\section*{Retention tail from a Gaussian spread of thermal stability}

\subsection*{Model and question}

A magnetic memory cell with energy barrier $E_b$ has, at temperature $T$, the thermal stability $\Delta=E_b/k_BT$. Premises:
\begin{itemize}
\item No current or field is applied. A cell leaves its written state at the N\'eel--Arrhenius rate $f_0e^{-\Delta}$, with one attempt frequency $f_0$ for all cells and temperatures.
\item A cell has failed if it has switched at least once during a hold of duration $t$ at constant $T$. Switching back does not cancel the failure.
\item Each cell has a fixed barrier, assumed independent of $T$. Over the array, $\Delta$ is Gaussian with mean $D$ and standard deviation $s$. The Gaussian and the rate law are used on the whole real axis.
\end{itemize}
Let $\varphi$ and $\Phi$ be the standard normal density and distribution function. Brackets $\langle\cdot\rangle$ denote the average with the density $g(\Delta)=\varphi\big((\Delta-D)/s\big)/s$. A cell survives the hold with probability $e^{-x}$, so the mean failure probability is
\begin{equation}\label{eq:P}
P=\langle 1-e^{-x}\rangle,\qquad x=f_0t\,e^{-\Delta}=e^{L-\Delta},\qquad L=\ln(f_0t).
\end{equation}

\paragraph{Reference case.} A solder reflow is modelled as a hold at $260\,^\circ$C, with $D=35$ and $s=3$ at that temperature. The hold time $t=30$~s and the attempt time $1/f_0=1$~ns are assumed. All numbers below belong to this model.

\paragraph{Question.} In which direction, and by what factor, does $P$ change under each of the following, taken one at a time?
\begin{itemize}
\item[(a)] The hold lasts twice as long.
\item[(b)] The mean rises to $42$ at fixed spread.
\item[(c)] The spread narrows to $2$ at fixed mean.
\item[(d)] The spread widens to $4$ at fixed mean.
\item[(e)] The reflow is $10$~K cooler.
\item[(f)] Every barrier is multiplied by $1.2$.
\end{itemize}

\subsection*{The early formula and its range}

Completing the square gives
\begin{equation}\label{eq:shift}
e^{-\Delta}g(\Delta)=e^{-D+s^2/2}\,g(\Delta+s^2).
\end{equation}
Replace $1-e^{-x}$ by $x$ in \eqref{eq:P} and integrate. The result is the early formula
\begin{equation}\label{eq:early}
P_0=\langle x\rangle=f_0t\,\exp\!\left(-D+\frac{s^2}{2}\right).
\end{equation}
The spread multiplies the early failure probability by $e^{s^2/2}$. By \eqref{eq:shift}, the cells that make up $P_0$ form a Gaussian of width $s$ centred on $D-s^2$. It is for these cells that $x$ has to be small. Denote the average over this shifted Gaussian by $\langle\cdot\rangle_*$. Then
\begin{equation}\label{eq:eta}
P=\eta P_0,\qquad \eta=\langle w(x)\rangle_*,\qquad w(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-x\tau}\,d\tau .
\end{equation}
Since $0<w<1$, the saturation factor $\eta$ lies between 0 and 1, and $P_0$ is an upper bound on $P$.

\paragraph{Clipped average.} Measure the distances of the two centres from $L$ in units of $s$:
\begin{equation}\label{eq:z}
u=\frac{D-L}{s},\qquad z=u-s=\frac{D-s^2-L}{s}.
\end{equation}
Call $z$ the margin. Average $\min(1,x)$ by splitting the integral at $\Delta=L$ and using \eqref{eq:shift} above that point:
\begin{equation}\label{eq:clip}
P_c=\langle\min(1,x)\rangle=C(u,s)=\underbrace{\Phi(-u)}_{A}+\underbrace{e^{-us+s^2/2}\,\Phi(u-s)}_{B}.
\end{equation}
Here $A$ counts the weak cells with $\Delta<L$, each of which has already switched with probability above $1-1/e$. The term $B=P_0\Phi(z)$ comes from all other cells. Lowering the mean by $s^2$ turns $u$ into $z$, so $\langle\min(1,x)\rangle_*=C(z,s)$.

\paragraph{Bounds.} The functions $1-e^{-x}$ and $1-w(x)$ both vanish at $x=0$, increase, are concave and stay below $\min(1,x)$. Each therefore lies on or above $\min(1,x)$ times its own value at $x=1$. These values are $\kappa=1-1/e$ and $1/e$. Averaging the first function with $g$ and the second with the shifted Gaussian,
\begin{equation}\label{eq:bounds}
\kappa P_c\le P\le P_c,\qquad \frac{C(z,s)}{e}\le 1-\eta\le C(z,s).
\end{equation}
The early formula thus has a small relative error if and only if $C(z,s)$ is small. Now $C(z,s)\ge\Phi(-z)$. For $z>0$ also $C(z,s)\ge e^{-sz}/2$, because half the shifted weight has $x>e^{-sz}$. Splitting the average at $\Delta=L+sz/2$ gives $C(z,s)\le\Phi(-z/2)+e^{-sz/2}$. So both $z$ and $sz$ have to be large, and the range of \eqref{eq:early} is
\begin{equation}\label{eq:range}
D-s^2-\ln(f_0t)\gg\max(s,1).
\end{equation}

\paragraph{When the weak cells take over.} The ratio
\begin{equation}
M(v)=\frac{\Phi(-v)}{\varphi(v)}=\int_0^\infty e^{-vy-y^2/2}\,dy
\end{equation}
decreases with $v$. From $P_0\varphi(z)=\varphi(u)$ follows $A/B=M(u)/M(-z)$. Hence $A>B$ is equivalent to $u<-z$, that is, to
\begin{equation}\label{eq:weak}
D-L<\frac{s^2}{2}.
\end{equation}
Under this condition the already-switched weak cells dominate $P_c$. Between \eqref{eq:range} and \eqref{eq:weak} the early formula overestimates $P$, while cells with $\Delta>L$ still supply most of $P_c$.

\subsection*{Rules of response}

$P$ depends on $D$ and $L$ through $D-L$. The Gaussian obeys $\partial_sg=s\,\partial_D^2g$, so $\partial_sP=s\,\partial_L^2P$. With $\partial_Lx=x$,
\begin{equation}\label{eq:resp}
d\ln P=n\,(dL-dD)+q\,s\,ds,\qquad n=\frac{\langle xe^{-x}\rangle}{P},\qquad q=\frac{\langle x(1-x)e^{-x}\rangle}{P}.
\end{equation}
Since $0<xe^{-x}<1-e^{-x}$, we have $0<n<1$ and $q<n$. The early formula corresponds to $n=q=1$. Subtracting its differential,
\begin{equation}\label{eq:deta}
d\ln\eta=-(1-n)(dL-dD)-(1-q)\,s\,ds .
\end{equation}
So $\eta$ falls with a longer hold, a lower mean or a wider spread. Differentiating $P_c$ in place of $P$, with $\partial_LP_c=B$ and $\partial_LB=B-\varphi(u)/s$, gives closed-form estimates of the two coefficients:
\begin{equation}\label{eq:ncqc}
n_c=\frac{B}{P_c},\qquad q_c=\frac{B-\varphi(u)/s}{P_c}.
\end{equation}

For a finite change, mark the new values by primes. The response is
\begin{equation}\label{eq:R}
R=\frac{P'}{P}=R_0\,\frac{\eta'}{\eta},\qquad R_0=\frac{t'}{t}\exp\!\left[-(D'-D)+\frac{s'^2-s^2}{2}\right].
\end{equation}
A change that raises $\eta$ has $R>R_0$, and one that lowers $\eta$ has $R<R_0$. For any change, $\eta'<1$ and \eqref{eq:bounds} give
\begin{equation}\label{eq:Rb}
R<KR_0,\qquad \kappa R_c\le R\le\frac{R_c}{\kappa},
\end{equation}
where $K=1/[1-C(z,s)]$ is taken at the reference point and $R_c=P_c'/P_c$.

\subsection*{Predictions by reasoning}

\paragraph{Starting point.} Here $L=24.12$. A cell at the mean has $x=1.89 \times 10^{-5}$. The spread multiplies this by $90.0$, so $P_0=0.00170$. But $D-s^2=26$ exceeds $L$ by less than one $s$: the margin is $z=0.63$, and condition \eqref{eq:range} is not met. With $C(z,s)=0.387$, $P$ lies between $14$\,\% and $39$\,\% below $P_0$, and $K=1.63$. The clipped average is $P_c=0.00139$, of which the weak cells supply $10$\,\%. The estimated coefficients are $n_c=0.896$ and $q_c=0.763$.

\paragraph{(a) Twice the hold.} Every $x$ doubles, so $P$ rises. The early formula gives $R_0=2$. Since $\eta$ falls, $1<R<2$. The shortfall follows from $1-e^{-2x}=2(1-e^{-x})-(1-e^{-x})^2$:
\begin{equation}\label{eq:twice}
2P-P'=\langle(1-e^{-x})^2\rangle .
\end{equation}
A cell lost in the first half of the hold cannot be lost again in the second. Holding the slope at $n_c$ predicts $R\approx2^{n_c}=1.86$. Doubling $f_0$ has the same effect, since $f_0$ and $t$ enter as a product.

\paragraph{(b) Higher mean.} The whole distribution moves away from $L$, so $P$ falls. The early formula gives $R_0=9.12 \times 10^{-4}$. Since $\eta$ rises, the gain is smaller than that: $9.12 \times 10^{-4}<R<0.00149$. The new margin is $z'=2.96$, with $C(z',s')=0.0076$. The early formula therefore holds within one percent at the new point, and the gap between $R$ and $R_0$ comes mainly from the starting point.

\paragraph{(c) Narrower spread.} The mean is unchanged, but the centre $D-s^2$ of the cells at risk moves up to $31$. In \eqref{eq:early} this is worth as much as raising $D$ by $2.5$. Again $\eta$ rises, so $0.0821<R<0.134$. The upper limit is below 1, so $P$ falls. The margin becomes $z'=3.44$, with $C(z',s')=0.0074$, and the early formula again holds within one percent.

\paragraph{(d) Wider spread.} The centre $D-s^2$ drops to $19$, below $L$, and $z'=-1.28$. The weak cells alone now contribute at least $\kappa A'=0.00207$. This exceeds the old upper bound $P_0$, so $P$ rises. The early formula gives $R_0=33.1$, but more than half of its weight now lies on cells with $x>1$, each counted as more than one failure. The second bound in \eqref{eq:Rb} confines the response to $4.04\le R\le10.1$, well below $R_0$. The weak cells supply $37$\,\% of $P_c'$. By \eqref{eq:weak} they reach one half at $s=4.66$.

\paragraph{(e) Cooler reflow.} Every $\Delta$ is multiplied by $\lambda=T/T'=1.0191$, so $D'=\lambda D$ and $s'=\lambda s$. Every cell with $\Delta>0$ becomes safer, and the remaining cells are a fraction $\Phi(-D/s)=9.4 \times 10^{-32}$ of the array. The prediction is a fall of $P$. The wider spread cancels part of the gain from the higher mean:
\begin{equation}\label{eq:scale}
R_0=\exp\!\left[-(\lambda-1)D+\frac{(\lambda^2-1)s^2}{2}\right],\qquad
\left.\frac{d\ln P}{d\ln\lambda}\right|_{\lambda=1}=-(nD-qs^2).
\end{equation}
The first expression gives $R_0=0.609$. Holding the slope at $-(n_cD-q_cs^2)=-24.5$ predicts $R\approx0.629$.

\paragraph{(f) All barriers scaled.} Equation \eqref{eq:scale} applies with $\lambda=1.2$. It gives $R_0=0.00660$ and $R<KR_0=0.0108$, so $P$ falls. The new mean equals that of (b), but the spread grows to $3.6$. The early formula therefore predicts $e^{(\lambda^2-1)s^2/2}=7.24$ times as many failures as in (b). Scaling also has a limited effect on the margin. By the inequality of the arithmetic and geometric means,
\begin{equation}\label{eq:zmax}
z(\lambda)=\frac{D}{s}-\lambda s-\frac{L}{\lambda s}\le\frac{D}{s}-2\sqrt{L}=1.84.
\end{equation}
No common factor on the barriers, and no cooling, reaches the margins of (b) and (c). The expression for $R_0$ has a minimum at $\lambda=D/s^2=3.89$ and rises beyond it. At that minimum $z=-L/(\lambda s)$ is negative, so the rise lies outside the range \eqref{eq:range}.

\subsection*{Calculation}

Put $\Delta=D+sy$ in \eqref{eq:P} and integrate numerically for each set of parameters:
\begin{equation}\label{eq:quad}
P=\int_{-\infty}^{\infty}\varphi(y)\left[1-\exp\!\left(-e^{L-D-sy}\right)\right]dy .
\end{equation}
The reference case gives $P=0.00128$ and $\eta=0.752$, inside the bounds \eqref{eq:bounds}. The averages in \eqref{eq:resp} give $n=0.876$ and $q=0.727$. The table lists the six changes, with $R_0$ from \eqref{eq:R}, $R_c$ from \eqref{eq:clip} and $R$ from \eqref{eq:quad}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $z'$ & $\eta'$ & $P'$ & $R_0$ & $R_c$ & $R$\\
\hline
(a) longer hold & $0.39$ & $0.683$ & $0.00233$ & $2$ & $1.84$ & $1.82$\\
(b) higher mean & $2.96$ & $0.996$ & $1.55 \times 10^{-6}$ & $9.12 \times 10^{-4}$ & $0.00111$ & $0.00121$\\
(c) narrower & $3.44$ & $0.996$ & $1.39 \times 10^{-4}$ & $0.0821$ & $0.100$ & $0.109$\\
(d) wider & $-1.28$ & $0.137$ & $0.00775$ & $33.1$ & $6.40$ & $6.06$\\
(e) cooler & $0.72$ & $0.777$ & $8.06 \times 10^{-4}$ & $0.609$ & $0.626$ & $0.630$\\
(f) scaled barriers & $1.37$ & $0.912$ & $1.03 \times 10^{-5}$ & $0.00660$ & $0.00762$ & $0.00801$\\
\hline
\end{tabular}
\end{center}

\paragraph{Signs and sizes.} Every sign is as predicted, and every $R$ lies within its predicted limits. The slope estimates for (a) and (e) agree with $R$ within five percent. In all six cases the early formula overstates the response, $|\ln R|<|\ln R_0|$, while the closed form $R_c$ is within a tenth of $R$.

\paragraph{Spread.} Narrowing divides $P$ by $9.19$, and widening by the same amount multiplies it by $6.06$. The early formula gives $12.2$ and $33.1$, in the opposite order of size. By \eqref{eq:resp}, a small increase of the spread at the reference point is offset by raising the mean at the rate $dD/ds=qs/n=2.49$, against $s=3$ in the early formula.

Compared with the full result $P$, the early formula $P_0$ is accurate for a narrow spread and far too high for a wide one, as the plot against $s$ at fixed $D=35$ and $L=24.12$ shows. The two curves have already begun to separate when the margin $z$ vanishes at $s=3.30$, and $P_0$ reaches 1 at $s=4.66$, where the weak cells supply half of $P_c$. Over the whole range $P$ stays between $\kappa P_c$ and $P_c$, close to the upper bound.

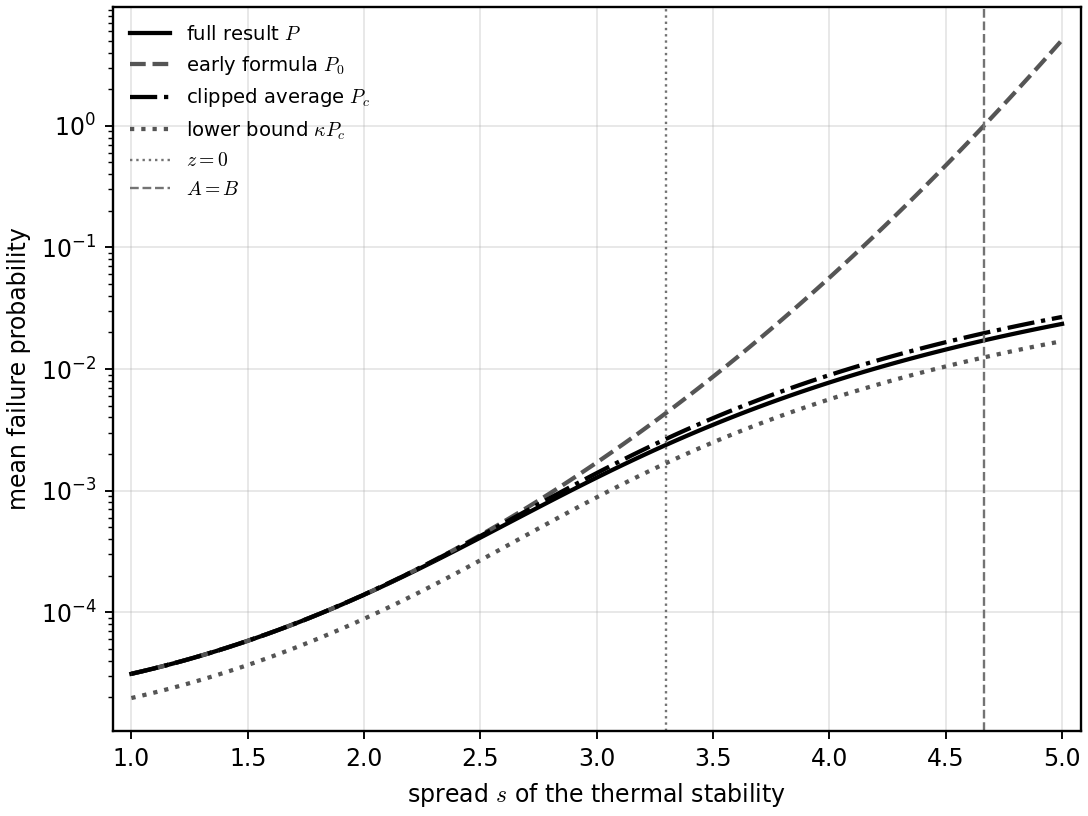

\paragraph{Temperature.} Define the activation energy of the array as $E_a=-\partial\ln P/\partial(1/k_BT)$. Since $\lambda\propto1/T$, \eqref{eq:scale} gives
\begin{equation}
E_a=k_BT\,(nD-qs^2)=1.11\ \mathrm{eV}.
\end{equation}
This is below both the early value $k_BT(D-s^2)=1.19$~eV and the mean barrier $k_BTD=1.61$~eV. Using the mean barrier would overstate the benefit of a cooler reflow.

\paragraph{Equal means.} Arrays (b) and (f) have the same mean stability, $42$. The wider distribution of (f) loses $6.63$ times as many cells in the same reflow.